Peak pressure under a probed pad: a model with one coordinate

Student: The claim is that a probe force P on a wide pad presses on the dielectric with a peak pressure p₀ = P/(8s²), where s = (D/k)^(1/4). But the pad can bend in infinitely many ways. How can a small model settle that?

Lecturer: With one coordinate, the sink A under the probe. First the premises. The pad is an unbounded thin elastic plate of bending stiffness D. It is bonded to a dielectric that exerts no shear on it and answers locally with the pressure p = kw, for both signs of w. The deflection w counts positive towards the dielectric, and p counts positive in compression. Deflections are small, the pad carries no in-plane preload, and P acts at the point r = 0. The energy is

U = ½ ∫ [D(∇²w)² + kw²] d²r − P w(0).

Now write w = A f(r) with f(0) = 1. Then

U = ½KA² − PA, with K = ∫ [D(∇²f)² + kf²] d²r.

The minimum lies at A = P/K. The pad has become one spring.

Student: A spring whose stiffness depends on the shape I choose. I choose a Gaussian, f = exp(−r²/(2a²)). Its Laplacian is ∇²f = (r²/a⁴ − 2/a²) f, and the two integrals give

K = πka² + 2πD/a².

This is smallest at a² = s²√2, where K = 2√2 π √(kD) = 8.886 √(kD). Your claim needs 8√(kD). So the small model contradicts it.

Lecturer: It contradicts the Gaussian. At its minimum the energy is −½P²/K, so a shape with a smaller K lies lower. Let us find the smallest K of all. Use the transform f̂(q) = ∫ f exp(−iq·r) d²r, so that f(r) = ∫ f̂ exp(iq·r) d²q/(2π)². Then

K = ∫ (Dq⁴ + k)|f̂|² d²q/(2π)²,
1 = f(0) = ∫ f̂ d²q/(2π)².

Split the second integrand into √(Dq⁴ + k) f̂ times 1/√(Dq⁴ + k). The Cauchy–Schwarz inequality gives

1 ≤ K C, with C = ∫ 1/(Dq⁴ + k) d²q/(2π)².

Student: I can do C. With d²q = 2πq dq and u = s²q²,

C = 1/(4π√(kD)) · ∫₀^∞ du/(1 + u²) = 1/(4π√(kD)) · π/2 = 1/(8√(kD)).

So K ≥ 8√(kD). Is the bound reached?

Lecturer: Equality requires f̂ to be proportional to 1/(Dq⁴ + k). The condition f(0) = 1 fixes the factor:

f̂(q) = 8s²/(1 + s⁴q⁴).

For this one basis function, bending and foundation each contribute 4√(kD) to K, and the sum is 8√(kD).

Student: That looks circular. You put the right answer into the basis and got the right answer out.

Lecturer: The bound removes the circle, because it covers every shape of finite energy. Any deflection with w(0) = A ≠ 0 is A times some f with f(0) = 1, so

U ≥ 4√(kD) A² − PA ≥ −P²/(16√(kD)).

A deflection with w(0) = 0 has U ≥ 0 and lies higher. Our single function reaches the lower bound, so its minimum is the minimum of the whole plate. Hence

w₀ = P/(8√(kD)),
p₀ = kw₀ = P/(8s²),

where the last step uses √(kD) = ks².

Student: You have the pressure under the probe. Why is that the peak?

Lecturer: Transform back, with x = sq:

f(r) = (4/π) ∫₀^∞ x J₀(xr/s)/(1 + x⁴) dx.

The weight x/(1 + x⁴) is positive and |J₀| ≤ 1, so |f(r)| ≤ f(0) = 1. Force balance holds too: the total force on the dielectric is kw₀ f̂(0) = 8s²p₀ = P. The pressure p₀ spread evenly over an area 8s² would carry the probe.

Student: Then give me numbers for a nickel-plated copper pad on a porous organosilicate.

Lecturer: For a model of one. The copper is 800 nm thick, the nickel 200 nm, the dielectric 1000 nm, and P = 0.001 N. The dielectric rests on a rigid base and is squeezed without lateral strain. Its modulus for that squeeze is an assumed M = 3 GPa. The strain is w/h for a dielectric thickness h, so k = M/h = 3.00 × 10¹⁵ N/m³.

Student: And D? The pad has two metals with different Poisson ratios.

Lecturer: Take one wave of the deflection. It bends the pad along one direction, with no strain across it and no stress through the thickness. Each layer then answers with

Q = 4μ(λ + μ)/(λ + 2μ),

where λ and μ are its Lamé constants. I assume randomly oriented grains under uniform strain, the Voigt average:

λ = (C₁₁ + 4C₁₂ − 2C₄₄)/5, μ = (C₁₁ − C₁₂ + 3C₄₄)/5.

The compiled room-temperature constants C₁₁, C₁₂, C₄₄ listed by D. N. Blaschke are 168.3, 121.2, 75.7 GPa for copper and 248.1, 154.9, 124.2 GPa for nickel. They give Q₁ = 162 GPa for copper and Q₂ = 261 GPa for nickel.

Student: The layers do not bend about their own midplanes, though.

Lecturer: No, they share the neutral plane on which the net in-plane force of bending vanishes. With thicknesses t₁ and t₂, integrating Q(z − z₀)² about that plane z₀ gives

D = (Q₁t₁³ + Q₂t₂³)/12 + [Q₁t₁Q₂t₂/(Q₁t₁ + Q₂t₂)] · (t₁ + t₂)²/4.

Here D = 1.64 × 10⁻⁸ N m and s = 1530 nm. Now compare your shape, mine, and the plate with all its waves, for which I integrate P/(Dq⁴ + k) over q numerically:

Gaussian: w₀ = 16.05 nm, p₀ = 48.15 MPa
Best single function: w₀ = 17.83 nm, p₀ = 53.48 MPa
All waves: w₀ = 17.83 nm, p₀ = 53.48 MPa

The last two agree. The Gaussian gives 0.900 of their pressure, which is the ratio 2√2/π of the two stiffnesses.

Both pressures peak under the probe, and there the best single function rises above the Gaussian. The curves show p = kw against the distance r for this pad and dielectric, with P = 0.001 N and M = 3 GPa held fixed and the Gaussian at its best width, a² = s²√2.

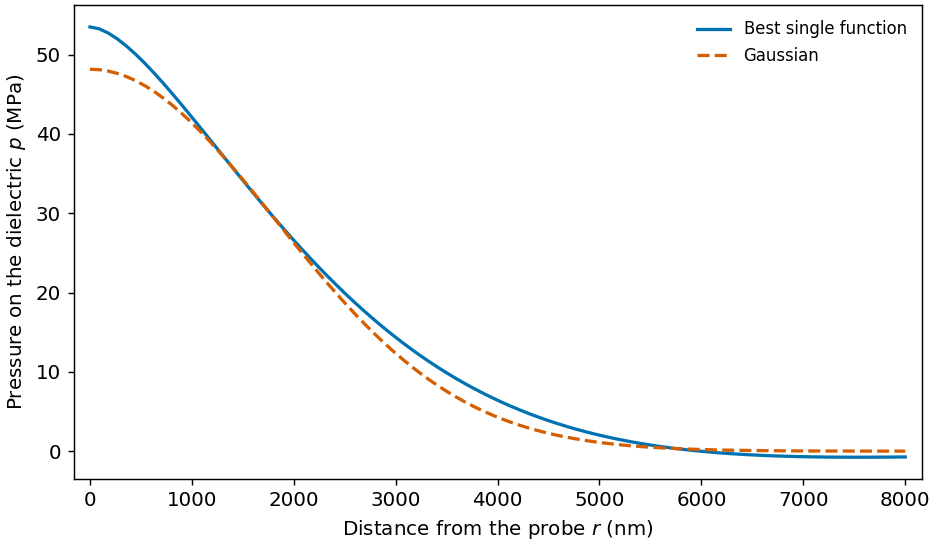

Student: Your s is 1.53 times the pad thickness. Does that make the pad thin?

Lecturer: It does not prove it. Thin-plate bending and a local response of the dielectric remain premises, and these pressures belong to the model that has them.

Student: One last objection. p₀ grows as √k, so a softer dielectric sees less pressure. Then softer is safer.

Lecturer: Look at the strain as well. At fixed P, D and h,

p₀ = (P/8) √(M/(Dh)), w₀/h = p₀/M = P/(8√(DhM)).

Cut M to a quarter, and the peak pressure halves while the peak strain doubles, here from 1.78 % to 3.57 %. Whether that is safer depends on whether the dielectric's limit is a stress or a strain, and the model contains neither limit.